\section*{Surface recombination at a charged n-type silicon surface}

\subsection*{Premises and conventions}

I take a half space $x>0$ of n-type semiconductor covered by a dielectric film at $x<0$, with the interface at $x=0$. All quantities depend on $x$ alone. The donors are uniform and fully ionised, with density $N_D$. The elementary charge is $q>0$, the absolute static permittivity of the semiconductor is $\varepsilon$, and $T$ is the temperature. I use six premises.

\begin{enumerate}
\item Electrons and holes obey Boltzmann statistics, and their densities follow the local electrostatic potential, so quantum confinement is left out.
\item Both quasi-Fermi levels are flat across the space-charge region.
\item The semiconductor beyond the space-charge region is neutral and field-free on the scale of that region.
\item The film and the interface together hold a charge $Q$ per area, which includes the charge on interface states. The field outside the film is zero.
\item Carriers recombine at the interface in steady state through a single level with $N_{st}$ states per area.
\item Recombination inside the space-charge region is not counted.
\end{enumerate}

The subscript $s$ marks values at $x=0$ in the semiconductor, and the subscript $d$ marks values at the inner edge of the space-charge region. The subscript 0 on a carrier density marks equilibrium at that inner edge. The recombination rate $U_s$ is counted per area and time, and is positive for net recombination.

\subsection*{Rate through the interface level}

Let $f$ be the probability that an interface state holds an electron. Electrons are captured by empty states at the rate $\sigma_n v_{th}N_{st}n_s(1-f)$ and emitted by filled ones at a rate proportional to $N_{st}f$. I define
\begin{equation}
S_{n0}=\sigma_n v_{th}N_{st},\qquad S_{p0}=\sigma_p v_{th}N_{st},
\label{eq:S0}
\end{equation}
where $\sigma_n$ and $\sigma_p$ are the capture cross sections and $v_{th}$ is a common thermal velocity. Both parameters have the dimension of a velocity.

Detailed balance fixes the emission coefficient. In equilibrium the level at energy $E_t$ has $(1-f)/f=\exp[(E_t-E_F)/kT]$, with any degeneracy factor absorbed in $E_t$. The electron density is $n_s=N_c\exp[-(E_c-E_F)/kT]$, with $E_c$ taken at the surface. Equal capture and emission then require the emission rate $S_{n0}n_1f$ with
\begin{equation}
n_1=N_c\,e^{-(E_c-E_t)/kT},\qquad p_1=N_v\,e^{-(E_t-E_v)/kT},
\label{eq:n1}
\end{equation}
where $p_1$ follows from the same argument for holes. The product is $n_1p_1=N_cN_v\exp(-E_g/kT)=n_i^2$. I keep these emission coefficients under injection.

The net capture rates of electrons and holes are
\begin{align}
U_n&=S_{n0}\,[\,n_s(1-f)-n_1f\,],\\
U_p&=S_{p0}\,[\,p_sf-p_1(1-f)\,].
\end{align}
In steady state the occupation does not change, so $U_n=U_p=U_s$. This equality is linear in $f$ and gives
\begin{equation}
f=\frac{S_{n0}n_s+S_{p0}p_1}{S_{n0}(n_s+n_1)+S_{p0}(p_s+p_1)} .
\label{eq:f}
\end{equation}
The complement $1-f$ has the numerator $S_{n0}n_1+S_{p0}p_s$ over the same denominator. I insert both into $U_n$. The terms $S_{n0}n_sn_1$ cancel, and what remains in the numerator is $S_{n0}S_{p0}(n_sp_s-n_1p_1)$. Division by $S_{n0}S_{p0}$ gives
\begin{equation}
U_s=\frac{n_sp_s-n_i^2}{\dfrac{n_s+n_1}{S_{p0}}+\dfrac{p_s+p_1}{S_{n0}}} .
\label{eq:srh}
\end{equation}

\subsection*{Carrier product at the surface}

I write the potential as $\psi(x)$, set it to zero at the inner edge, and use $u=q\psi/kT$. Positive $u$ bends the bands down and attracts electrons. With flat quasi-Fermi levels,
\begin{equation}
n=n_d\,e^{u},\qquad p=p_d\,e^{-u}.
\label{eq:boltz}
\end{equation}
The exponentials cancel in the product, so $n_sp_s=n_dp_d$. Band bending changes the ratio of the two surface densities and leaves their product alone.

At the neutral inner edge the excess densities of electrons and holes are equal. I call this common excess $\Delta n$, so
\begin{equation}
n_d=n_0+\Delta n,\qquad p_d=p_0+\Delta n,\qquad n_d-p_d=N_D .
\label{eq:edge}
\end{equation}
With $n_0p_0=n_i^2$ the driving term becomes
\begin{equation}
n_sp_s-n_i^2=\Delta n\,(n_0+p_0+\Delta n).
\label{eq:drive}
\end{equation}
Neutrality in equilibrium gives $n_0-p_0=N_D$. Hence $n_0+p_0=\sqrt{N_D^2+4n_i^2}$, which tends to $N_D$ when $N_D\gg n_i$.

\subsection*{From fixed charge to surface density}

Poisson's equation reads $\varepsilon\psi''=-q(p-n+N_D)$. In terms of $u$ it is
\begin{equation}
u''=\frac{q^2}{\varepsilon kT}\left(n_de^{u}-p_de^{-u}-N_D\right).
\label{eq:poisson}
\end{equation}
I multiply by $u'$ and integrate from the neutral interior, where $u=0$ and $u'=0$, to the depth at which the reduced potential is $u$. The left side integrates to $u'^2/2$, and the right side becomes an integral over $u$:
\begin{align}
\tfrac12u'^2&=\frac{q^2}{\varepsilon kT}\,G(u),\label{eq:first}\\
G(u)&=n_d(e^{u}-1)+p_d(e^{-u}-1)-N_Du .\label{eq:G}
\end{align}

The function $G$ has a simple shape. Both $G(0)$ and $G'(0)=n_d-p_d-N_D$ vanish, and $G''=n_de^u+p_de^{-u}$ is positive. Thus $G$ is positive for $u\neq0$ and grows away from $u=0$ on either side. By Eq.~\eqref{eq:first}, $u'$ cannot vanish where $u\neq0$, so the potential decays monotonically from $u_s$ to zero.

Gauss's law, applied to a box from outside the film to just inside the semiconductor, gives $\varepsilon E(0^+)=Q$. The field is $E=-(kT/q)u'$. A positive $Q$ therefore makes $u'(0)$ negative and $u_s$ positive. I square Gauss's law and insert Eq.~\eqref{eq:first}:
\begin{equation}
Q^2=\varepsilon^2\left(\frac{kT}{q}\right)^2\frac{2q^2}{\varepsilon kT}\,G(u_s)=2\varepsilon kT\,G(u_s).
\label{eq:Q2}
\end{equation}
The charge fixes the magnitude of the band bending through $G$ and its direction through its own sign, so $u_s$ is unique.

It is useful to give the charge the form of a volume density,
\begin{equation}
N_Q=\frac{Q^2}{2\varepsilon kT}.
\label{eq:NQ}
\end{equation}
Writing out $G(u_s)=N_Q$ gives a sum rule for the surface densities:
\begin{equation}
n_s+p_s=N_Q+n_d+p_d+N_Du_s .
\label{eq:sum}
\end{equation}

\subsection*{Strong electron accumulation}

Now let $Q$ be positive. I divide $G(u_s)=N_Q$ by $n_s=n_de^{u_s}$ and collect terms:
\begin{equation}
\frac{N_Q}{n_s}=1-e^{-u_s}\left[1+\frac{p_d}{n_d}\left(1-e^{-u_s}\right)+\frac{N_D}{n_d}u_s\right].
\label{eq:ratio}
\end{equation}
The bracket is positive, so $N_Q<n_s$. Since $p_d$ and $N_D$ are each smaller than $n_d$, the bracket is also smaller than $2+u_s$. This gives
\begin{equation}
0<1-\frac{N_Q}{n_s}<(2+u_s)\,e^{-u_s}.
\label{eq:bound}
\end{equation}
The right side vanishes as $u_s$ grows. In strong accumulation I therefore have
\begin{equation}
n_s\to\frac{Q^2}{2\varepsilon kT}.
\label{eq:nslim}
\end{equation}
Neither the doping nor the injection level appears in this limit. The band bending follows as $u_s\to\ln(N_Q/n_d)$, so more injection lowers $u_s$ just enough to keep $n_s$ at the value set by the charge.

Next I simplify the denominator of Eq.~\eqref{eq:srh}. I take out $n_s/S_{p0}$ and call the rest $\delta$:
\begin{align}
U_s&=\frac{S_{p0}}{1+\delta}\,\frac{n_dp_d-n_i^2}{n_s},\label{eq:Udelta}\\
\delta&=\frac{n_1}{n_s}+\frac{S_{p0}}{S_{n0}}\,\frac{p_s+p_1}{n_s}.
\end{align}
At fixed $n_d$ and $p_d$ the surface hole density is $p_s=n_dp_d/n_s$, so every term of $\delta$ vanishes as $n_s$ grows. The rate is then limited by hole capture, and $S_{p0}$ is the parameter that survives.

The same limit settles the charge on the interface states. From Eq.~\eqref{eq:f},
\begin{equation}
1-f=\frac{n_1+(S_{p0}/S_{n0})\,p_s}{n_s(1+\delta)}\le\delta .
\label{eq:empty}
\end{equation}
The states fill up, and their charge tends to a constant. The total $Q$ then no longer depends on injection through the interface states.

\subsection*{Saturation current density and effective velocity}

I define the surface saturation current density $J_{0s}$ and the effective surface recombination velocity $S_{\mathrm{eff}}$ by
\begin{equation}
qU_s=J_{0s}\left(\frac{n_dp_d}{n_i^2}-1\right),\qquad U_s=S_{\mathrm{eff}}\,\Delta n .
\label{eq:defs}
\end{equation}
Comparison of the first definition with Eq.~\eqref{eq:Udelta} gives $J_{0s}=qS_{p0}n_i^2/[n_s(1+\delta)]$. With $\delta\to0$ and Eq.~\eqref{eq:nslim} this becomes
\begin{equation}
J_{0s}=\frac{2q\,S_{p0}\,\varepsilon kT\,n_i^2}{Q^2}\qquad(Q>0).
\label{eq:J0}
\end{equation}
For the velocity I insert Eq.~\eqref{eq:drive} into the first definition and divide by $\Delta n$:
\begin{equation}
S_{\mathrm{eff}}=\frac{J_{0s}}{q\,n_i^2}\,(n_0+p_0+\Delta n)
=\frac{2S_{p0}\,\varepsilon kT}{Q^2}\,(n_0+p_0+\Delta n).
\label{eq:Seff}
\end{equation}
For $N_D\gg n_i$ the bracket is $N_D+\Delta n$. The intrinsic density has cancelled from the last form, so $S_{\mathrm{eff}}$ depends on it through $n_0+p_0$ alone.

I read three consequences from these results. First, both $J_{0s}$ and $S_{\mathrm{eff}}$ fall as $1/Q^2$ at fixed $S_{p0}$ and $\Delta n$. Second, $J_{0s}$ is independent of doping and injection in this limit, whereas $S_{\mathrm{eff}}$ is constant for $\Delta n\ll N_D$ and proportional to $\Delta n$ for $\Delta n\gg N_D$. Third, the limiting forms are upper bounds within the premises. The ratio of the limiting to the full value is
\begin{equation}
\frac{S_{\mathrm{eff}}^{\mathrm{lim}}}{S_{\mathrm{eff}}}=\frac{n_s(1+\delta)}{N_Q},
\label{eq:excess}
\end{equation}
and it exceeds one because $n_s>N_Q$ and $\delta>0$.

\subsection*{The opposite sign of charge}

For negative $Q$ the reduced potential $u_s$ is negative, and I put $w=-u_s>0$. Now $p_s=p_de^{w}$ is the growing density, and division of $G(u_s)=N_Q$ by $p_s$ gives
\begin{equation}
\frac{N_Q}{p_s}=1-e^{-w}\left[1+\frac{n_d}{p_d}\left(1-e^{-w}\right)-\frac{N_D}{p_d}w\right].
\label{eq:inv}
\end{equation}
The correction vanishes for large $w$, so $p_s\to N_Q$ in strong inversion. In Eq.~\eqref{eq:srh} the term $p_s/S_{n0}$ then dominates the denominator, and the steps above lead to
\begin{equation}
J_{0s}=\frac{2q\,S_{n0}\,\varepsilon kT\,n_i^2}{Q^2}\qquad(Q<0).
\label{eq:J0neg}
\end{equation}
The first integral holds for either sign of the doping. Replacing $N_D$ by $-N_A$ therefore carries Eq.~\eqref{eq:J0neg} over to hole accumulation on p-type material. At equal $|Q|$ the two signs of charge differ in $J_{0s}$ by the ratio $S_{n0}/S_{p0}$.

\subsection*{Illustration: positively charged SiN$_x$ on n-type Si}

I take $T=$ 300 K, a donor density of 10¹⁵ cm$^{-3}$ and an excess density $\Delta n$ of 10¹⁵ cm$^{-3}$. For silicon I use the compiled values of 11.7 for the static dielectric constant (Ioffe Institute) and 1.12 eV for the band gap (Wing 2021). The effective densities of states are assumed to be $N_c=$ 3 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$. They give the model an intrinsic density $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$ of 9.58 × 10⁹ cm$^{-3}$.

The film is a model of SiN$_x$ with an assumed positive fixed charge $Q/q$ of 10¹² cm$^{-2}$. For the interface I assume

\begin{itemize}
\item a state density $N_{st}$ of 10¹¹ cm$^{-2}$;
\item cross sections $\sigma_p=$ 10⁻¹⁵ cm$^2$ and $\sigma_n=$ 10⁻¹⁴ cm$^2$;
\item a thermal velocity of 10⁷ cm/s;
\item a level with $n_1=p_1=n_i$, whose states are neutral when filled.
\end{itemize}

Equation~\eqref{eq:S0} then gives $S_{p0}=$ 1000 cm/s and $S_{n0}=$ 1.00 × 10⁴ cm/s.

\paragraph{Limiting result.} The charge corresponds to $N_Q=$ 2.99 × 10¹⁸ cm$^{-3}$. Equations~\eqref{eq:J0} and~\eqref{eq:Seff} give
\begin{itemize}
\item $J_{0s}=$ 4.92 × 10⁻¹⁵ A/cm$^2$;
\item $S_{\mathrm{eff}}=$ 0.669 cm/s.
\end{itemize}

\paragraph{Full result.} I solve $G(u_s)=N_Q$ numerically and find $u_s=$ 7.31, hence $n_s=$ 3.00 × 10¹⁸ cm$^{-3}$ and $p_s=$ 6.66 × 10¹¹ cm$^{-3}$. The full rate~\eqref{eq:srh} gives $S_{\mathrm{eff}}=$ 0.666 cm/s. The limiting form lies above it by 0.34 percent. With the same interface states and $u_s=0$, the rate would give 952 cm/s, so in this model the charge lowers $S_{\mathrm{eff}}$ by a factor of 1430.

As the positive charge grows, the full $S_{\mathrm{eff}}$ leaves its value at $u_s=0$ and merges with the inverse-square line of the limiting form. Both are plotted against $Q/q$ at $T=$ 300 K, $N_D=$ 10¹⁵ cm$^{-3}$ and $\Delta n=$ 10¹⁵ cm$^{-3}$, with the interface parameters held at the values above. At small charge the limiting form lies far above the full result.

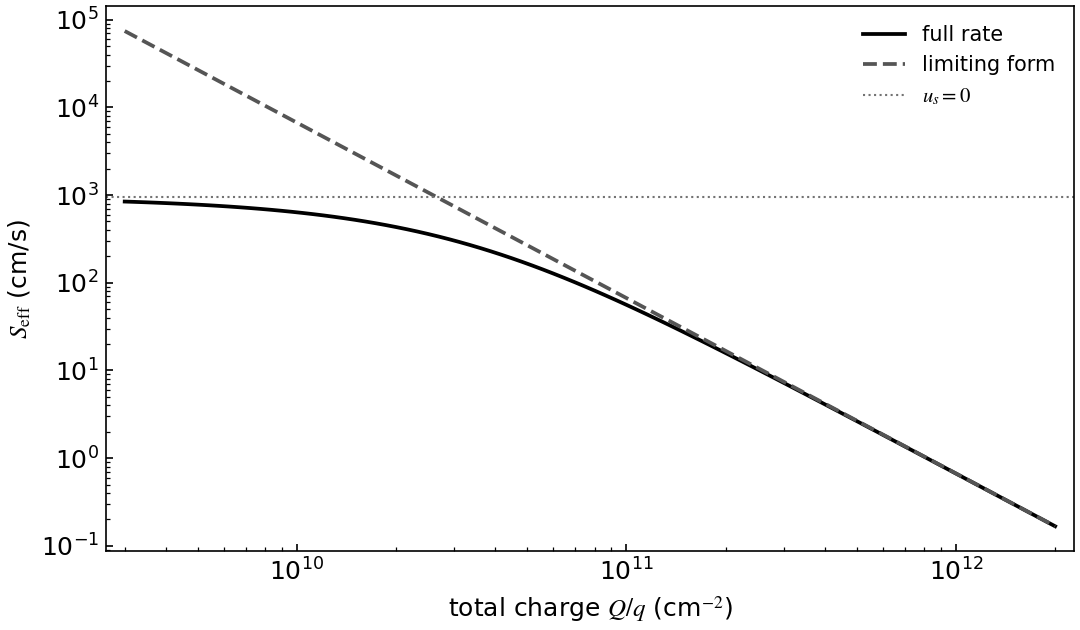

\paragraph{Scaling.} Halving $Q$ multiplies the full $S_{\mathrm{eff}}$ by 3.97, against 4 from the inverse-square law. Raising $\Delta n$ tenfold at the original charge multiplies the full $S_{\mathrm{eff}}$ by 5.47 and lowers the full $J_{0s}$ by 0.54 percent. Reversing the sign of the total $Q$ at equal magnitude multiplies the full $J_{0s}$ by 10.1, in line with $S_{n0}/S_{p0}=$ 10.0.

\paragraph{Check of the premises.} The surface electron density is 0.10 of $N_c$. For a parabolic band with the same quasi-Fermi level relative to the band edge, the Fermi integral of order one half gives a density 3.4 percent below the Boltzmann value. The unfilled interface states carry less than a millionth of $Q$, so their charge does not disturb the assumed total.

For the flat quasi-Fermi levels I assume a diffusion coefficient $D$ of 10 cm$^2$/s for both carriers and the Einstein relation. I write $p=p_de^{\eta-u}$, where $\eta$ measures the departure of the hole quasi-Fermi level from its inner value in units of $kT$. The hole flux towards the surface is $Dp\,\eta'=U_s$. With the unperturbed $p$, the change of $\eta$ between the surface and the plane $u=1$ is
\begin{equation}
\Delta\eta=\frac{U_s}{D}\int_1^{u_s}\frac{e^{u}}{p_d\,|u'|}\,du,\qquad |u'|=\sqrt{\frac{2q^2G(u)}{\varepsilon kT}} .
\label{eq:eta}
\end{equation}
It amounts to 3.3 × 10⁻⁵. The electron flux has the same magnitude, and $n>p$ throughout this layer, so the corresponding change for electrons is smaller still. Between the surface and that plane, the model is consistent with flat quasi-Fermi levels.